\section*{One-magnon cross-section and antiferromagnetic coherence factor}

\subsection*{1. Premises and conventions}

SI units. $N$ identical spins $S$ sit at fixed positions $\mathbf r_j$ on a Bravais lattice. Each has $z$ nearest neighbours at $\mathbf r_j+\boldsymbol\delta$; the set of $\boldsymbol\delta$ contains $-\boldsymbol\delta$ with every $\boldsymbol\delta$. The ordered spins lie along $\pm\hat{\mathbf z}$ in a single domain. The neutrons are unpolarised and their final spin is not analysed.

The neutron goes from $\mathbf k_i$ to $\mathbf k_f$, with
\begin{equation}
\mathbf Q=\mathbf k_i-\mathbf k_f,\qquad \hbar\omega=E_i-E_f ,
\end{equation}
so $\omega>0$ means energy given to the spins. The neutron moment is $-\gamma\,(e\hbar/2m_n)\,\boldsymbol\sigma$, which defines $\gamma>0$. Scattering is treated in the first Born approximation, the spins in linear spin-wave theory. The magnetisation is
\begin{equation}
\mathbf M(\mathbf r)=-g\mu_B\sum_j \mathbf S_j\,s(\mathbf r-\mathbf r_j),\qquad
f(\mathbf Q)=\int s(\mathbf r)\,e^{i\mathbf Q\cdot\mathbf r}\,d^3r ,
\end{equation}
with $s$ real, even and normalised, so $f$ is real and $f(0)=1$.

\subsection*{2. From the dipole field to the cross-section}

Without free currents $\nabla\times\mathbf H=0$, so the Fourier component $\mathbf H_{\mathbf Q}$ is parallel to $\mathbf Q$. Since $\nabla\cdot\mathbf B=0$, $\mathbf B_{\mathbf Q}$ is perpendicular to $\mathbf Q$. With $\mathbf B=\mu_0(\mathbf H+\mathbf M)$,
\begin{equation}
\mathbf B_{\mathbf Q}=\mu_0\left[\mathbf M_{\mathbf Q}-\hat{\mathbf Q}(\hat{\mathbf Q}\cdot\mathbf M_{\mathbf Q})\right].
\end{equation}
Define
\begin{equation}
\mathbf S_{\mathbf Q}=N^{-1/2}\sum_j e^{i\mathbf Q\cdot\mathbf r_j}\mathbf S_j ,\qquad
\mathbf S^{\perp}_{\mathbf Q}=\mathbf S_{\mathbf Q}-\hat{\mathbf Q}(\hat{\mathbf Q}\cdot\mathbf S_{\mathbf Q}).
\end{equation}
The energy of the neutron moment in $\mathbf B$ then has the Fourier component
\begin{equation}
V_{\mathbf Q}=-\mu_0\,\gamma\frac{e\hbar}{2m_n}\,g\mu_B f\,\sqrt N\;\boldsymbol\sigma\cdot\mathbf S^{\perp}_{\mathbf Q}.
\end{equation}
For spin states $\lambda$ with thermal weights $p_\lambda$, the Born cross-section per site is
\begin{equation}
\frac{d^2\sigma}{d\Omega\,dE_f}=\frac1N\frac{k_f}{k_i}\left(\frac{m_n}{2\pi\hbar^2}\right)^2
\sum_{\lambda\lambda'}p_\lambda\,\overline{|\langle\lambda'|V_{\mathbf Q}|\lambda\rangle|^2}\;
\delta(\hbar\omega+E_\lambda-E_{\lambda'}),
\end{equation}
where the bar averages over initial and sums over final neutron spin. With $\mu_B=e\hbar/2m_e$ the constants combine to
\begin{equation}
\frac{m_n}{2\pi\hbar^2}\,\mu_0\,\gamma\frac{e\hbar}{2m_n}\,g\frac{e\hbar}{2m_e}\,f=\gamma r_0\frac{gf}{2},
\qquad r_0=\frac{\mu_0e^2}{4\pi m_e}.
\end{equation}
For a vector amplitude $\mathbf A$ the spin average is
\begin{equation}
\tfrac12\,\mathrm{Tr}\left[(\boldsymbol\sigma\cdot\mathbf A)^\dagger(\boldsymbol\sigma\cdot\mathbf A)\right]=\mathbf A^*\cdot\mathbf A,
\end{equation}
because $\mathrm{Tr}\,\sigma_\alpha\sigma_\beta=2\delta_{\alpha\beta}$. Hence
\begin{equation}
\frac{d^2\sigma}{d\Omega\,dE_f}=\frac{k_f}{k_i}\left(\gamma r_0\frac{gf}{2}\right)^2
\sum_{\alpha\beta}(\delta_{\alpha\beta}-\hat Q_\alpha\hat Q_\beta)\,S^{\alpha\beta}(\mathbf Q,\omega),
\label{eq:general}
\end{equation}
\begin{equation}
S^{\alpha\beta}(\mathbf Q,\omega)=\sum_{\lambda\lambda'}p_\lambda
\langle\lambda'|S^\alpha_{\mathbf Q}|\lambda\rangle^*\langle\lambda'|S^\beta_{\mathbf Q}|\lambda\rangle\,
\delta(\hbar\omega+E_\lambda-E_{\lambda'}).
\end{equation}

\subsection*{3. Ferromagnet}

Take $H=-J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j$ with $J>0$, each bond counted once. To leading order in bosons,
\begin{equation}
S_j^+=\sqrt{2S}\,a_j,\qquad S_j^-=\sqrt{2S}\,a_j^\dagger,\qquad S_j^z=S-a_j^\dagger a_j .
\end{equation}
To second order the bond product is
\begin{equation}
\mathbf S_i\cdot\mathbf S_j=S^2-S(a_i^\dagger a_i+a_j^\dagger a_j)+S(a_i^\dagger a_j+a_j^\dagger a_i).
\end{equation}
Every site belongs to $z$ bonds. With $a_{\mathbf k}=N^{-1/2}\sum_j e^{-i\mathbf k\cdot\mathbf r_j}a_j$ and
\begin{equation}
\nu_{\mathbf k}=\frac1z\sum_{\boldsymbol\delta}e^{i\mathbf k\cdot\boldsymbol\delta}
\end{equation}
(real and even, because $\pm\boldsymbol\delta$ occur in pairs), the sum over bonds gives
\begin{equation}
H=E_0+\sum_{\mathbf k}\varepsilon_{\mathbf k}a_{\mathbf k}^\dagger a_{\mathbf k},\qquad
\varepsilon_{\mathbf k}=JSz(1-\nu_{\mathbf k}).
\label{eq:fm}
\end{equation}
From $S^x=(S^++S^-)/2$ and $S^y=(S^+-S^-)/2i$,
\begin{equation}
S^x_{\mathbf Q}=\sqrt{\tfrac S2}\,(a_{-\mathbf Q}+a^\dagger_{\mathbf Q}),\qquad
S^y_{\mathbf Q}=\frac1i\sqrt{\tfrac S2}\,(a_{-\mathbf Q}-a^\dagger_{\mathbf Q}).
\end{equation}
Creation and annihilation lead to different final states, so they do not interfere. Their thermal weights are $\langle aa^\dagger\rangle=n+1$ and $\langle a^\dagger a\rangle=n$, with $n=(e^{\varepsilon/k_BT}-1)^{-1}$. Thus
\begin{equation}
S^{xx}=S^{yy}=\frac S2\left[(n_{\mathbf Q}+1)\,\delta(\hbar\omega-\varepsilon_{\mathbf Q})+n_{\mathbf Q}\,\delta(\hbar\omega+\varepsilon_{\mathbf Q})\right].
\label{eq:sfm}
\end{equation}

\textbf{Orientation factor.} In each process the $y$ amplitude is $\pm i$ times the $x$ amplitude, so $S^{xy}+S^{yx}=0$. $S^z$ changes the boson number by an even amount and the transverse components change it by one, so the mixed terms with $z$ vanish; $S^{zz}$ has no one-magnon part. What remains in \eqref{eq:general} is
\begin{equation}
(1-\hat Q_x^2)+(1-\hat Q_y^2)=1+\hat Q_z^2 ,
\end{equation}
\begin{equation}
\boxed{\frac{d^2\sigma}{d\Omega\,dE_f}=\frac{k_f}{k_i}\left(\gamma r_0\frac{gf}{2}\right)^2(1+\hat Q_z^2)\,S^{xx}(\mathbf Q,\omega)}
\label{eq:main}
\end{equation}

\subsection*{4. Bipartite antiferromagnet}

Now $H=+J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j$ with $J>0$. Sublattices $A$ (up) and $B$ (down) have $N/2$ sites each, and all neighbours of an $A$ site are $B$ sites. $A$ spins are expanded as above; for $B$ spins
\begin{equation}
S_j^+=\sqrt{2S}\,b_j^\dagger,\qquad S_j^-=\sqrt{2S}\,b_j,\qquad S_j^z=-S+b_j^\dagger b_j .
\end{equation}
To second order a bond gives $-S^2+S(a_i^\dagger a_i+b_j^\dagger b_j+a_ib_j+a_i^\dagger b_j^\dagger)$. With $a_{\mathbf k}=\sqrt{2/N}\sum_{j\in A}e^{-i\mathbf k\cdot\mathbf r_j}a_j$, and likewise for $b$ on $B$,
\begin{equation}
H=E_0'+JSz\sum_{\mathbf k}\left[a_{\mathbf k}^\dagger a_{\mathbf k}+b_{-\mathbf k}^\dagger b_{-\mathbf k}
+\nu_{\mathbf k}(a_{\mathbf k}b_{-\mathbf k}+a_{\mathbf k}^\dagger b_{-\mathbf k}^\dagger)\right],
\end{equation}
where $\mathbf k$ runs over the magnetic zone. Take the origin on $A$ and shift $\mathbf k$ by a reciprocal vector of the magnetic lattice. Then $\nu_{\mathbf k}$ and $b_{-\mathbf k}$ acquire the same sign $\pm1$, and each term of the sum is unchanged. The formulas below therefore hold at the actual $\mathbf Q$, without reduction to the first zone.

Set
\begin{equation}
a_{\mathbf k}=u\,\alpha_{\mathbf k}-v\,\beta^\dagger_{-\mathbf k},\qquad
b_{-\mathbf k}=u\,\beta_{-\mathbf k}-v\,\alpha^\dagger_{\mathbf k},\qquad u=\cosh\theta,\;v=\sinh\theta ,
\end{equation}
which preserves the boson commutators because $u^2-v^2=1$. The coefficient of $\alpha_{\mathbf k}\beta_{-\mathbf k}$ is proportional to $-2uv+\nu_{\mathbf k}(u^2+v^2)$. It vanishes for $\tanh2\theta=\nu_{\mathbf k}$, possible when $|\nu_{\mathbf k}|<1$. Both modes then have the energy
\begin{equation}
\varepsilon_{\mathbf k}=JSz(\cosh2\theta-\nu_{\mathbf k}\sinh2\theta)=JSz\sqrt{1-\nu_{\mathbf k}^2}.
\end{equation}

The transverse operator sums both sublattices with equal sign:
\begin{equation}
S^x_{\mathbf Q}=\frac{\sqrt S}{2}\left[(a_{-\mathbf Q}+b^\dagger_{\mathbf Q})+(b_{-\mathbf Q}+a^\dagger_{\mathbf Q})\right].
\end{equation}
Inserting the transformation, $a_{-\mathbf Q}+b^\dagger_{\mathbf Q}=(u-v)(\alpha_{-\mathbf Q}+\beta^\dagger_{\mathbf Q})$, and the second bracket follows by exchanging $\alpha$ and $\beta$:
\begin{equation}
S^x_{\mathbf Q}=\frac{\sqrt S}{2}(u-v)\left(\alpha_{-\mathbf Q}+\beta_{-\mathbf Q}+\alpha^\dagger_{\mathbf Q}+\beta^\dagger_{\mathbf Q}\right).
\end{equation}
Each mode contributes $(S/4)(u-v)^2$; the two degenerate modes add to $(S/2)(u-v)^2$. Here
\begin{equation}
(u-v)^2=\cosh2\theta-\sinh2\theta=\frac{1-\nu_{\mathbf Q}}{\sqrt{1-\nu_{\mathbf Q}^2}} ,
\end{equation}
so that
\begin{equation}
\boxed{S^{xx}=\frac S2\sqrt{\frac{1-\nu_{\mathbf Q}}{1+\nu_{\mathbf Q}}}\,
\left[(n_{\mathbf Q}+1)\,\delta(\hbar\omega-\varepsilon_{\mathbf Q})+n_{\mathbf Q}\,\delta(\hbar\omega+\varepsilon_{\mathbf Q})\right]}
\label{eq:safm}
\end{equation}
Similarly,
\begin{equation}
S^y_{\mathbf Q}=\frac{\sqrt S}{2i}(u-v)\left(\alpha_{-\mathbf Q}-\beta_{-\mathbf Q}-\alpha^\dagger_{\mathbf Q}+\beta^\dagger_{\mathbf Q}\right).
\end{equation}
So $S^{yy}=S^{xx}$, the $x$ and $y$ amplitudes again differ by $\pm i$ in each process, and \eqref{eq:main} holds unchanged.

\subsection*{5. Zone centres}

Write $\mathbf Q=\boldsymbol\tau+\mathbf q$. At a nuclear zone centre $e^{i\boldsymbol\tau\cdot\boldsymbol\delta}=1$ and $\nu_{\mathbf Q}=\nu_{\mathbf q}$. At a magnetic one $e^{i\boldsymbol\tau\cdot\boldsymbol\delta}=-1$ and $\nu_{\mathbf Q}=-\nu_{\mathbf q}$. For a cubic lattice with neighbour distance $R$, the average of $(\mathbf q\cdot\boldsymbol\delta)^2$ over neighbours is $q^2R^2/3$, so $\nu_{\mathbf q}=1-q^2R^2/6+O(q^4)$. The coherence factor $F=\sqrt{(1-\nu_{\mathbf Q})/(1+\nu_{\mathbf Q})}$ becomes
\begin{equation}
F\to\frac{qR}{2\sqrt3}\ \text{(nuclear)},\qquad F\to\frac{2\sqrt3}{qR}\ \text{(magnetic)}.
\end{equation}
The sublattice amplitudes cancel at the first and reinforce at the second. For $\varepsilon\ll k_BT$, $n\to k_BT/\varepsilon$ adds a factor $1/q$, since
\begin{equation}
F\,\frac{k_BT}{\varepsilon_{\mathbf Q}}=\frac{k_BT}{JSz(1+\nu_{\mathbf Q})} .
\end{equation}
The thermal weight thus goes as $1/q^2$ near a magnetic centre and tends to a constant near a nuclear one.

For the bcc lattice with cube edge $a$, $z=8$, $R=\sqrt3\,a/2$ and
\begin{equation}
\nu_{\mathbf k}=\cos\frac{k_xa}{2}\cos\frac{k_ya}{2}\cos\frac{k_za}{2}.
\end{equation}
The ferromagnetic energy \eqref{eq:fm} becomes $\varepsilon=Dq^2$ at small $q$, with $D=JSa^2$.

\subsection*{6. Illustration: bcc Fe at small $q$}

\textbf{Model.} A local-spin ferromagnet with assumed stiffness $D$ = 280 meV\,\AA$^2$, assumed cube edge $a$ = 2.9 \AA{} and assumed $g$ = 2. The compiled spin moment is 2.13 $\mu_B$ per atom (Ekholm 2018). Dividing it by $g\mu_B$ gives an effective $S$ = 1.06, used as a continuous parameter in \eqref{eq:sfm}. The neutron moment is given as 1.913 nuclear magnetons, so $\gamma$ = 1.916 after multiplication by $m_n/m_p$.

\textbf{Geometry.} $\mathbf Q=\boldsymbol\tau_{110}+\mathbf q$ with $\mathbf q$ along $[110]$ and $q$ = 0.2 \AA$^{-1}$; spins along $[001]$, hence $\hat Q_z=0$. Fixed $E_i$ = 40 meV, $T$ = 300 K.

\textbf{Energy and occupation.} $Dq^2$ = 11.2 meV; the full bcc dispersion gives 11.0 meV. With $\varepsilon=Dq^2$, $n$ = 1.84.

\textbf{Kinematics.} $Q$ = 3.26 \AA$^{-1}$, $k_i$ = 4.39 \AA$^{-1}$, and $k_f$ = 3.73 \AA$^{-1}$ for creation or 4.97 \AA$^{-1}$ for annihilation. Both satisfy $|k_i-k_f|<Q<k_i+k_f$, so both processes are accessible.

\textbf{Intensity.} Integrating \eqref{eq:main} over $\hbar\omega$ at constant $\mathbf Q$ gives, per atom,
\begin{equation}
I_\pm=\frac{k_f}{k_i}\left(\gamma r_0\frac{gf}{2}\right)^2\frac S2\left(n+\tfrac12\pm\tfrac12\right),\qquad
\frac{k_f}{k_i}=\sqrt{1\mp\frac{\varepsilon}{E_i}} ,
\end{equation}
with the upper sign for creation. The results are $I_+/f^2$ = 37.4 fm$^2$/sr and $I_-/f^2$ = 32.4 fm$^2$/sr.

\textbf{Coherence factor for comparison.} In a model antiferromagnet on the same bcc lattice, with cube corners up and cube centres down, the same $\mathbf q$ gives $F$ = 6.87 from the magnetic centre $(100)$ and $F$ = 0.146 from the nuclear centre $(110)$. In the ferromagnet the corresponding factor is 1.

$q$ along $[110]$ is varied at fixed $a$ = 2.9 \AA, and $F$ is plotted from both centres together with its small-$q$ forms, which for this lattice are $4/(qa)$ and $qa/4$. Towards small $q$ the two factors follow these forms and move apart, one growing as $1/q$ and the other vanishing as $q$. With increasing $q$ they draw together and approach the ferromagnetic value 1 at $q=\sqrt2\,\pi/a$ = 1.53 \AA$^{-1}$, where $\nu_{\mathbf q}=0$.

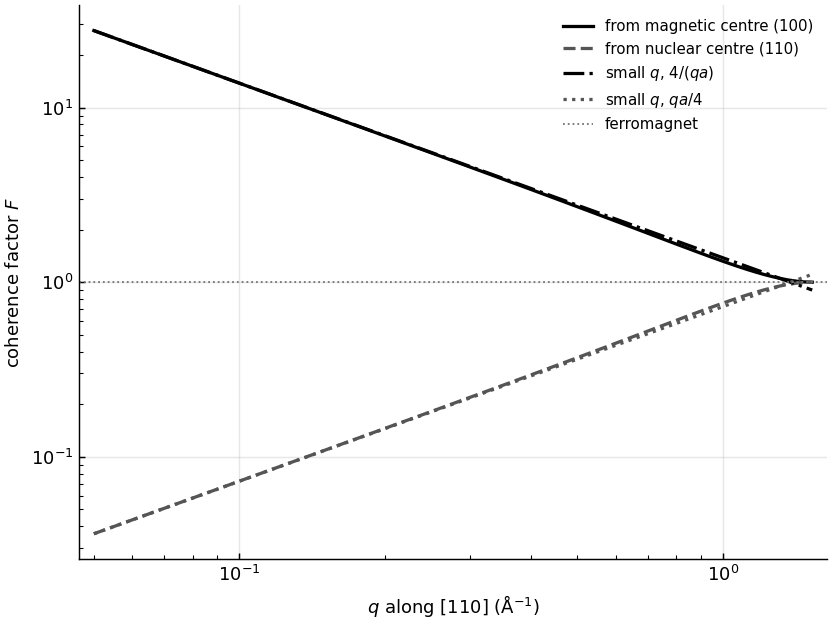

